An electron hops along a chain with energy $t$ between neighbouring sites, whose own energies are random. In the Lloyd model they follow a Cauchy distribution of half-width $\Gamma$, an idealization with tails so heavy that the variance is undefined, but one that can be solved exactly. Panel (a) counts the levels. Panel (b) gives $\gamma$, the rate per site at which a decaying amplitude shrinks. Its inverse is the decay length $\xi$ in units of the site spacing $a$.

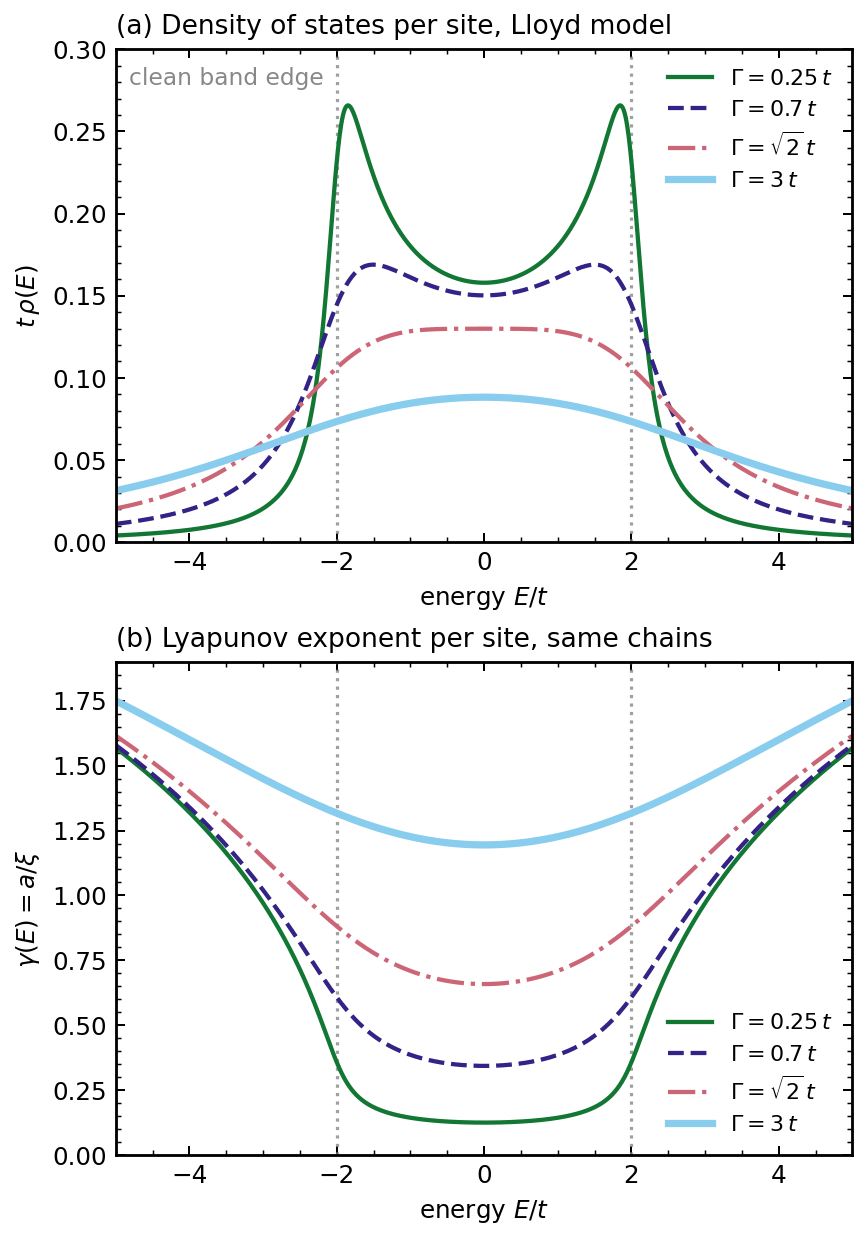

**Panel (a), right green peak; then straight down to (b).** Many levels might suggest easy travel. Yet below the peak the green $\gamma$ is about 0.27, against 0.125 at the centre, so the decay length drops from 8 sites to under 4. The local density cannot settle the matter: $\gamma$ is the average of $\ln(|E-E'|/t)$ over all levels $E'$, including those across the band.

**Panel (a), flat top of the salmon curve.** Here a central dip is about to become a central maximum. Disorder smears each level of the clean chain into a Lorentzian of half-width $\Gamma$. At $E=0$, levels closer than $\Gamma/\sqrt3$ bend the total downwards and those farther away bend it upwards. At $\Gamma=\sqrt2\,t$ the two effects cancel exactly. Panel (b) has no such changeover: every curve keeps its minimum at the centre.

**Panel (b), green and dark blue at $E=0$, then at the dotted line $E=2t$.** From green to dark blue, $\Gamma$ grows 2.8-fold. At the centre $\gamma$ grows almost as much, but at the line it rises only from about 0.36 to 0.61, a factor of 1.7, close to $\sqrt{2.8}$. For weak disorder, $\gamma\approx\Gamma/(2t)$ at the centre but $\sqrt{\Gamma/(2t)}$ at the clean band edge. The edge therefore responds more strongly to the first trace of disorder, and less than proportionally to more of it.

**Panel (b), bottom of the light blue curve.** The minimum measures the disorder, through $\sinh\gamma(0)=\Gamma/(2t)$. Reading 1.20 gives $\Gamma\approx3.0\,t$, as labelled. The decay length is then shorter than one site spacing, even at the most favourable energy.

**Both panels, right-hand frame, $E=5t$.** In (b), green and dark blue almost meet, near 1.57. A perfectly ordered chain would give $\operatorname{arccosh}(2.5)=1.567$, so this is mostly the ordinary evanescent decay outside a band. In (a), the same two curves still differ by a factor of about 2.7, nearly the ratio of their $\Gamma$. Out here disorder supplies the levels but hardly sets the decay rate. A large $\gamma$ is thus no proof of strong disorder.